# Type-1.5 vortex interaction near an $s$ to $s+is$ transition

## Problem

A two-component Ginzburg–Landau model is set up for a transition from an $s$ state to an $s+is$ state in $\mathrm{Ba}_{1-x}\mathrm{K}_x\mathrm{Fe}_2\mathrm{As}_2$ at fixed $x$. All its parameters are assumed, so the results belong to the model and not to the compound. In SI units the free-energy density is

$$
f=f_0\left\{\sum_{j=1}^{2}\left[\ell^2|\mathbf D\psi_j|^2+\alpha|\psi_j|^2+\tfrac12|\psi_j|^4\right]-2\eta\,\mathrm{Re}(\psi_1^*\psi_2)+g\,\mathrm{Re}\!\left[(\psi_1^*\psi_2)^2\right]\right\}+\frac{B^2}{2\mu_0}.
$$

The order parameters $\psi_j=\rho_je^{i\varphi_j}$ are dimensionless, $\mathbf D=\nabla-2\pi i\mathbf A/\Phi_0$, $\mathbf B=\nabla\times\mathbf A$ and $\Phi_0=h/2e$. Temperature enters through $\alpha=T/T_0-1$. The energy scale is written in terms of a second length $\lambda_0$:

$$
f_0=\frac{\Phi_0^2}{8\pi^2\mu_0\,\ell^2\lambda_0^2}.
$$

The interband couplings obey $\eta>0$ and $0<g<1$. Replacing $\psi_2$ by $-\psi_2$ reverses the sign of $\eta$ and changes nothing else, so the sign of $\eta$ is a convention. With $\theta=\varphi_2-\varphi_1$, we call a uniform state with $\theta=0$ the $s$ state. A uniform state with $0<|\theta|<\pi$ is the $s+is$ state; it breaks time-reversal symmetry, which sends $\theta$ to $-\theta$.

The vortices are straight and parallel. Both phases wind once around the same axis, so $\theta$ has no winding. The energy is expanded to second order about the ground state, and each core is modelled as a point. This point carries one flux quantum and adds an energy per unit length

$$
E_{\rm core}=4\pi f_0\ell^2\,q\sqrt n\,(\delta\rho_1+\delta\rho_2),
$$

where $\sqrt n$ is the bulk value of each amplitude and the deviations $\delta\rho_j$ are taken at the core. For $q>0$ this term depletes both components equally.

| Assumed parameter | Value |
|---|---|
| Temperature scale $T_0$ | 10 K |
| Linear interband coupling $\eta$ | 0.1 |
| Quadratic interband coupling $g$ | 0.25 |
| Gradient length $\ell$ | 20 nm |
| Magnetic length scale $\lambda_0$ | 60 nm |
| Core strength $q$ | 1 |

**(a)** Find the ground state, the critical temperature $T_c$ and the temperature $T^*$ of the $s$ to $s+is$ transition.

**(b)** Find the penetration depth and the coherence lengths. Decide which of them diverge at $T_c$ and at $T^*$, and evaluate them at $T$ = 8.4 K.

**(c)** Derive the interaction energy $V(r)$ per unit length of two vortices a distance $r$ apart, and the condition on the lengths for long-range attraction with repulsion closer in.

**(d)** Find the temperature window in which this condition holds.

**(e)** Find the equilibrium separation and the binding energy of a pair at 8.4 K. Decide whether a pair binds at 8.6 K and at 8.0 K.

## Solution

### Step 1. The ground state

> **Predict.** The $\eta$ term is lowest at $\theta=0$ and the $g$ term at $\theta=\pm\pi/2$. Which of them controls the phase difference just below $T_c$, where the amplitudes are small?

The $\eta$ term is of second order in the amplitudes and the $g$ term is of fourth order, so the $s$ state should appear first. To check this, write the energy density of a uniform, field-free state as $f_0u$, with

$$
u=\alpha(\rho_1^2+\rho_2^2)+\tfrac12(\rho_1^4+\rho_2^4)-2\eta\rho_1\rho_2\cos\theta+g\rho_1^2\rho_2^2\cos2\theta. \tag{1}
$$

In the variables $S=\rho_1^2+\rho_2^2$, $P=\rho_1\rho_2$ and $X=P\cos\theta$ this reads

$$
u=\alpha S+\tfrac12S^2-(1+g)P^2-2\eta X+2gX^2 .
$$

At fixed $S$ and $X$ the energy falls as $P$ grows. The largest allowed value is $P=S/2$, reached for $\rho_1=\rho_2$. The minimum therefore has $\rho_1^2=\rho_2^2=n$, and

$$
u=2\alpha n+(1-g)n^2-2\eta X+2gX^2,\qquad |X|\le n .
$$

This function of $n$ and $X$ is convex. Its unconstrained minimum lies at $n=-\alpha/(1-g)$ and $X=\eta/2g$, and that point is allowed when $n\ge\eta/2g$. Otherwise the minimum lies on the edge $X=n$. Writing $\theta_0$ for the ground-state phase difference, we have

$$
s:\quad \theta_0=0,\qquad n=\frac{\eta-\alpha}{1+g}, \tag{2}
$$

$$
s+is:\quad \cos\theta_0=\frac{\eta}{2gn},\qquad n=\frac{-\alpha}{1-g}. \tag{3}
$$

The $s$ state appears at $\alpha=\eta$. The two solutions meet at $n=\eta/2g$, where $\alpha$ equals $\alpha^*=-\eta(1-g)/2g$. Hence

$$
T_c=T_0(1+\eta),\qquad T^*=T_0(1+\alpha^*).
$$

The data give $T_c$ = 11.00 K, $\alpha^*$ = −0.150 and $T^*$ = 8.50 K. The temperature 8.4 K lies below $T^*$, so (3) applies. There $\alpha$ = −0.160, $n$ = 0.213 and, choosing the positive one of the two degenerate signs, $\theta_0$ = 0.355 rad.

### Step 2. Separate the magnetic and scalar fields

> **Predict.** There are two amplitudes and two phases. How many independent scalar fields remain once the vector potential has absorbed the common phase?

Three remain: two amplitudes and the phase difference. Write $\varphi_{1,2}=\chi\mp\theta/2$ and define the gauge-invariant vector $\boldsymbol\Pi=\nabla\chi-2\pi\mathbf A/\Phi_0$. Then

$$
\sum_j|\mathbf D\psi_j|^2=(\nabla\rho_1)^2+(\nabla\rho_2)^2+(\rho_1^2+\rho_2^2)\left[\Pi^2+\tfrac14(\nabla\theta)^2\right]+(\rho_2^2-\rho_1^2)\,\boldsymbol\Pi\cdot\nabla\theta .
$$

The last term is of third order in the deviations and drops out of the quadratic energy. We scale the deviations so that all three have the same gradient coefficient:

$$
\rho_{1,2}=\sqrt n+\frac{\sigma\pm\tau}{\sqrt2},\qquad \theta=\theta_0+\sqrt{\frac2n}\;p .
$$

Thus $\sigma$ is the in-phase amplitude mode, $\tau$ the out-of-phase amplitude mode and $p$ the phase-difference mode. With $\mathbf v=(\sigma,p,\tau)$, the quadratic energy density is

$$
f_2=\frac{1}{2\mu_0}\left[B^2+\left(\frac{\Phi_0}{2\pi\lambda}\right)^2\Pi^2\right]+f_0\left[\ell^2(\nabla\mathbf v)^2+\mathbf v^{\mathsf T}M\mathbf v\right]. \tag{4}
$$

The mass matrix $M$ is half the matrix of second derivatives of $u$ with respect to $\mathbf v$. The coefficient of $\Pi^2$ is $2nf_0\ell^2$, and inserting $f_0$ identifies the penetration depth:

$$
\lambda=\frac{\lambda_0}{\sqrt{2n}} . \tag{5}
$$

At 8.4 K this gives $\lambda$ = 91.9 nm.

### Step 3. The mass matrix

> **Predict.** The energy (1) is unchanged when $\rho_1$ and $\rho_2$ are exchanged, and it is even in $\theta$. Which off-diagonal elements of $M$ vanish in each state?

The exchange symmetry makes $u$ even in $\tau$, so $\tau$ decouples in both states. Evenness in $\theta$ decouples $p$ when the expansion is about $\theta_0=0$, but it imposes no such condition about $\theta_0\ne0$.

Both ground states satisfy $\partial u/\partial n=0$ at fixed $\theta$, that is, $\alpha=\eta\cos\theta_0-n-gn\cos2\theta_0$. Differentiating (1) twice and eliminating $\alpha$ with this relation gives

$$
\begin{aligned}
M_{\sigma\sigma}&=2n(1+g\cos2\theta_0),\\
M_{pp}&=2\eta\cos\theta_0-4gn\cos2\theta_0,\\
M_{\sigma p}&=2\eta\sin\theta_0-4gn\sin2\theta_0,\\
M_{\tau\tau}&=2n+2\eta\cos\theta_0-2gn\cos2\theta_0 .
\end{aligned} \tag{6}
$$

An eigenmode $v_i$ with eigenvalue $m_i$ obeys $\ell^2\nabla^2v_i=m_iv_i$ away from the cores. Its axially symmetric decaying solution is the modified Bessel function $K_0(\sqrt{m_i}\,r/\ell)$. We define the coherence lengths by

$$
\xi_i=\ell\sqrt{\frac{2}{m_i}},\qquad v_i\propto K_0\!\left(\frac{\sqrt2\,r}{\xi_i}\right). \tag{7}
$$

With this convention an uncoupled component, for which $\eta=g=0$ and $m=2|\alpha|$, has $\xi=\ell/\sqrt{|\alpha|}$. The lengths in (7) belong to eigenmodes of $M$, each of which involves both components.

### Step 4. Lengths in the $s$ state

> **Predict.** Both amplitudes vanish at $T_c$. Do both amplitude modes acquire an infinite coherence length there?

For $\theta_0=0$ the matrix (6) is diagonal, and (7) gives

$$
\xi_\sigma=\frac{\ell}{\sqrt{n(1+g)}},\qquad
\xi_\tau=\frac{\ell}{\sqrt{\eta+n(1-g)}},\qquad
\xi_p=\frac{\ell}{\sqrt{\eta-2gn}} . \tag{8}
$$

As $T\to T_c$ the density $n$ goes to zero, and only $\xi_\sigma$ diverges. The interband coupling holds the other two at the finite limit $\ell/\sqrt\eta$ = 63.2 nm.

The penetration depth also diverges as $n^{-1/2}$. Throughout the $s$ state the ratio

$$
\frac{\xi_\sigma}{\sqrt2\,\lambda}=\frac{\ell}{\lambda_0\sqrt{1+g}}
$$

is therefore constant, and its value is 0.298. At the lower end of the $s$ state, $n\to\eta/2g$, the length $\xi_p$ diverges while $\lambda$ stays finite.

### Step 5. Lengths in the $s+is$ state

> **Predict.** According to (3), a change of density shifts the preferred phase difference. What does this imply for the mode that becomes soft at $T^*$?

The soft mode must contain some amplitude variation. Substituting $\eta=2gn\cos\theta_0$ in (6) gives $M_{\tau\tau}=2n(1+g)$ and the mixed $(\sigma,p)$ block

$$
M'=2n\begin{pmatrix}1+g\cos2\theta_0&-g\sin2\theta_0\\-g\sin2\theta_0&g(1-\cos2\theta_0)\end{pmatrix}.
$$

Its trace is $2n(1+g)$ and its determinant is $8n^2g(1-g)\sin^2\theta_0$. The eigenvalues are

$$
m_{1,2}=n\left[1+g\pm\sqrt{(1+g)^2-8g(1-g)\sin^2\theta_0}\right]. \tag{9}
$$

The upper sign belongs to $m_1$, so that $\xi_1<\xi_2$.

Let $W_i$ be the square of the $\sigma$ component of the normalized eigenvector $i$. Orthonormality gives $W_1+W_2=1$, and the spectral decomposition of $M'$ gives $W_1m_1+W_2m_2=M_{\sigma\sigma}$. Solving these two equations,

$$
W_2=\frac{m_1-M_{\sigma\sigma}}{m_1-m_2},\qquad W_1=1-W_2 . \tag{10}
$$

To leading order in $\sin^2\theta_0$, equations (9) and (10) become

$$
m_2\simeq\frac{4ng(1-g)}{1+g}\sin^2\theta_0,\qquad W_2\simeq\frac{4g^2}{(1+g)^2}\sin^2\theta_0 .
$$

By (3), $\sin^2\theta_0=1-(\alpha^*/\alpha)^2$, which vanishes linearly in $T^*-T$. Hence $\xi_2$ diverges as $(T^*-T)^{-1/2}$, while the amplitude content $W_2$ of that mode vanishes as $T^*-T$.

At 8.4 K we have $\sin^2\theta_0$ = 0.121 and $M_{\sigma\sigma}$ = 0.5075. Equations (7), (9) and (10) then give:

| Mode | Eigenvalue | Coherence length (nm) | Weight of $\sigma$ |
|---|---|---|---|
| 1 | 0.5174 | 39.3 | 0.980 |
| 2 | 0.0160 | 224 | 0.0197 |
| $\tau$ | 0.533 | 38.7 | 0 |

### Step 6. The interaction energy

> **Predict.** The magnetic field and the scalar modes all decay as $K_0$ functions. Do they contribute to $V(r)$ with the same sign?

**Magnetic part.** Varying (4) with respect to $\mathbf A$ gives $\nabla\times\mathbf B=\Phi_0\boldsymbol\Pi/2\pi\lambda^2$. The phase $\chi$ winds by $2\pi$ around each core position $\mathbf r_k$, so the curl of this equation is the London equation

$$
B-\lambda^2\nabla^2B=\Phi_0\sum_k\delta^{(2)}(\mathbf r-\mathbf r_k).
$$

In two dimensions $(-\nabla^2+\mu^2)K_0(\mu r)=2\pi\delta^{(2)}(\mathbf r)$ for any $\mu>0$. One vortex therefore produces the field $B=(\Phi_0/2\pi\lambda^2)K_0(r/\lambda)$. An integration by parts turns the magnetic energy per unit length into

$$
\frac1{2\mu_0}\int\left[B^2+\lambda^2(\nabla\times\mathbf B)^2\right]d^2r=\frac{\Phi_0}{2\mu_0}\sum_kB(\mathbf r_k).
$$

The self-energies do not depend on the separation and are dropped. The two cross terms are equal and add up to

$$
V_B=a\,K_0(r/\lambda),\qquad a=\frac{\Phi_0^2}{2\pi\mu_0\lambda^2}.
$$

**Scalar part.** Since $\delta\rho_1+\delta\rho_2=\sqrt2\,\sigma$, the core couples to $\sigma$ and leaves $\tau$ undriven. Expand $\sigma=\sum_ie_iv_i$, where $e_i^2=W_i$. The core energy becomes

$$
E_{\rm core}=-4\pi f_0\ell^2\sum_iQ_iv_i,\qquad Q_i=-q\sqrt{2n}\,e_i .
$$

Minimizing the sum of this term and the integral of (4) gives

$$
\left(-\nabla^2+\frac{2}{\xi_i^2}\right)v_i=2\pi Q_i\sum_k\delta^{(2)}(\mathbf r-\mathbf r_k),
$$

so each vortex carries a tail $v_i=Q_iK_0(\sqrt2\,r/\xi_i)$.

At the minimum of a quadratic energy with a linear source, the total equals half the source term. For mode $i$ this is $-2\pi f_0\ell^2Q_i\sum_kv_i(\mathbf r_k)$, and its two cross terms add up to $-4\pi f_0\ell^2Q_i^2K_0(\sqrt2\,r/\xi_i)$. The definition of $f_0$ and equation (5) give $8\pi nf_0\ell^2=a$. Altogether,

$$
\boxed{V(r)=a\,K_0\!\left(\frac r\lambda\right)-b_1K_0\!\left(\frac{\sqrt2\,r}{\xi_1}\right)-b_2K_0\!\left(\frac{\sqrt2\,r}{\xi_2}\right),\qquad b_i=a\,q^2W_i .} \tag{11}
$$

The signs are opposite: the magnetic term repels and each scalar term attracts. In the $s$ state $\sigma$ is itself an eigenmode, so a single scalar term remains, with length $\xi_\sigma$ and weight 1.

With $\Phi_0$ = 2.068 × 10⁻¹⁵ Wb and $\mu_0$ in H/m, the coefficient $a$ has the unit $\mathrm{Wb^2/(H\,m)}=\mathrm{J/m}$. At 8.4 K the coefficients are $a$ = 6.42 × 10⁻¹¹ J/m, $b_1$ = 6.29 × 10⁻¹¹ J/m and $b_2$ = 1.26 × 10⁻¹² J/m.

### Step 7. The type-1.5 criterion

> **Predict.** Here $b_2$ is much smaller than $a$. Can such a weak term decide the sign of the force?

It can, if it has the longest range. Define $G(z)=zK_1(z)$. Because $K_0'=-K_1$, the force per unit length, counted positive when repulsive, is

$$
F(r)=-\frac{dV}{dr}=\frac ar\left[G\!\left(\frac r\lambda\right)-q^2\sum_iW_i\,G\!\left(\frac{\sqrt2\,r}{\xi_i}\right)\right]. \tag{12}
$$

For large $z$, $G(z)\simeq\sqrt{\pi z/2}\,e^{-z}$, so the slowest exponential dominates whatever its nonzero coefficient. If $\xi_2>\sqrt2\,\lambda$ and $b_2>0$, the force is attractive at large distance. If both lengths are below $\sqrt2\,\lambda$, it is repulsive at large distance. Neither conclusion depends on the size of $q$.

For the assumed $q=1$ we can fix the sign at finite distance too. Using $W_1+W_2=1$,

$$
F(r)=\frac ar\sum_iW_i\left[G\!\left(\frac r\lambda\right)-G\!\left(\frac{\sqrt2\,r}{\xi_i}\right)\right].
$$

The function $G$ decreases monotonically, since $G'(z)=-zK_0(z)<0$. Each bracket is therefore positive at every $r$ if $\xi_i<\sqrt2\,\lambda$, and negative at every $r$ if $\xi_i>\sqrt2\,\lambda$. Two short lengths give repulsion at all separations, which is type-2 behavior. Two long lengths give attraction at all separations, which is type-1 behavior. A change of sign needs one bracket of each kind:

$$
\boxed{\xi_1<\sqrt2\,\lambda<\xi_2,\qquad W_1>0,\quad W_2>0 .} \tag{13}
$$

This ordering defines the type-1.5 regime. It guarantees the attractive tail; whether repulsion prevails at a given smaller distance is decided by the weights through (12).

At 8.4 K the three lengths are $\xi_1$ = 39.3 nm, $\sqrt2\,\lambda$ = 130 nm and $\xi_2$ = 224 nm. Both weights are positive, so (13) is satisfied.

### Step 8. The temperature window

> **Predict.** A coherence length diverges on both sides of $T^*$. Does the type-1.5 window extend to both sides?

Above $T^*$ the divergent length is $\xi_p$. The mode $p$ does not mix with $\sigma$ there, so the core does not drive it and it is absent from $V(r)$. The remaining length obeys $\xi_\sigma<\sqrt2\,\lambda$ by Step 4. The model's vortices thus repel throughout the $s$ state, and the window lies below $T^*$.

To find its lower edge, set $y=\ell^2/\lambda_0^2$. By (5) and (7), a mode has $\xi=\sqrt2\,\lambda$ when its eigenvalue equals $\ell^2/\lambda^2=2ny$. Condition (13) says that $2ny$ lies between $m_2$ and $m_1$, which is where the characteristic polynomial of $M'$ is negative:

$$
(2ny-m_1)(2ny-m_2)=4n^2\left[y^2-(1+g)y+2g(1-g)\sin^2\theta_0\right]<0 .
$$

The criterion is therefore a bound on the ground-state phase difference:

$$
0<\sin^2\theta_0<Y,\qquad Y=\frac{y\,(1+g-y)}{2g(1-g)} . \tag{14}
$$

For $0<Y<1$, the relation $\cos\theta_0=\alpha^*/\alpha$ converts this into $T_\times<T<T^*$, with

$$
T_\times=T_0\left(1+\frac{\alpha^*}{\sqrt{1-Y}}\right).
$$

The data give $y$ = 0.111 and $Y$ = 0.337, so $T_\times$ = 8.16 K. The window runs from this temperature to 8.50 K and is 0.34 K wide.

The plot below shows the three lengths in (13) on a logarithmic scale for the assumed parameters, in the $s+is$ state up to just below $T^*$ = 8.50 K. The short length $\xi_1$ stays below $\sqrt2\,\lambda$ throughout, while $\xi_2$ rises through $\sqrt2\,\lambda$ at $T_\times$ = 8.16 K and diverges as $T\to T^*$. To the left of this crossing the vortices repel at all separations; to the right of it the lengths have the type-1.5 ordering.

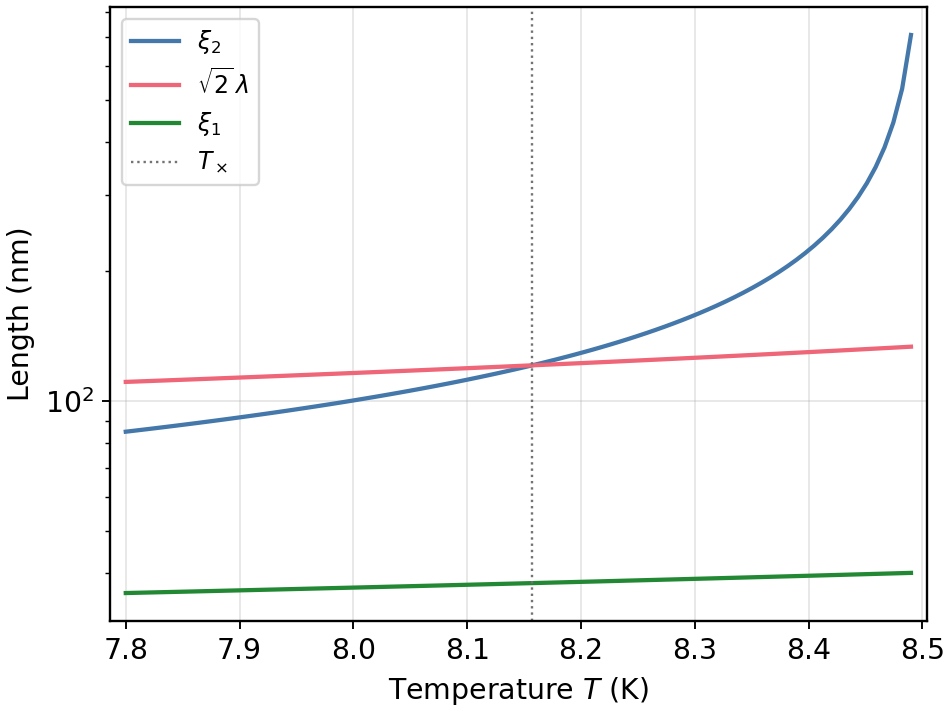

### Step 9. The bound pair

> **Predict.** The attraction has the longer range but a small coefficient. Will the equilibrium separation be close to $\lambda$, or many times larger?

Evaluating (11) and (12) at 8.4 K gives:

| $r$ (nm) | $V$ (J/m) | $F$ (N/m) | Force |
|---|---|---|---|
| 300 | 1.48 × 10⁻¹² | 1.92 × 10⁻⁵ | repulsive |
| 600 | 2.72 × 10⁻¹⁴ | 4.00 × 10⁻⁷ | repulsive |
| 1200 | −2.41 × 10⁻¹⁶ | −1.40 × 10⁻⁹ | attractive |

The force changes sign between the last two rows. For an estimate of the zero, keep the magnetic term and mode 2 in (12), and use the large-argument form of $G$. With $k=\sqrt2\,\lambda/\xi_2$ = 0.581, the balance reads $e^{-r/\lambda}=q^2W_2\sqrt k\,e^{-kr/\lambda}$, so

$$
r_0\simeq\frac{\lambda}{1-k}\,\ln\frac{1}{q^2W_2\sqrt k}.
$$

This estimate gives 920 nm. Solving $F(r_0)=0$ numerically with all three terms gives $r_0$ = 915 nm, or 9.96 penetration depths. The separation is many times $\lambda$ because the slower decay of mode 2 must make up for its small weight. The binding energy per unit length is $-V(r_0)$ = 7.96 × 10⁻¹⁶ J/m. Both $r_0$ and this energy rest on the assumed point core and its strength $q$.

> **Predict.** Use Step 8 to decide whether a pair binds at 8.6 K and at 8.0 K, then compare with the lengths below.

The first row follows from (2), (5) and (8), and the other two from (3), (5), (7), (9) and (10). In the first row the short and long lengths are $\xi_\sigma$ and $\xi_p$; in the others they are $\xi_1$ and $\xi_2$.

| $T$ (K) | State | Short length (nm) | $\sqrt2\,\lambda$ (nm) | Long length (nm) | Weight of long mode |
|---|---|---|---|---|---|
| 8.6 | $s$ | 40.8 | 137 | 316 | 0 |
| 8.4 | $s+is$ | 39.3 | 130 | 224 | 0.0197 |
| 8.0 | $s+is$ | 36.9 | 116 | 100 | 0.0733 |

At 8.6 K the long length exceeds $\sqrt2\,\lambda$, but its mode has zero weight, and the vortices repel. At 8.0 K both modes are driven, but both lengths are below $\sqrt2\,\lambda$, and the vortices again repel. At 8.4 K the long mode is driven and also outranges the magnetic field, so the model is of type 1.5 and the pair binds at a separation of 915 nm.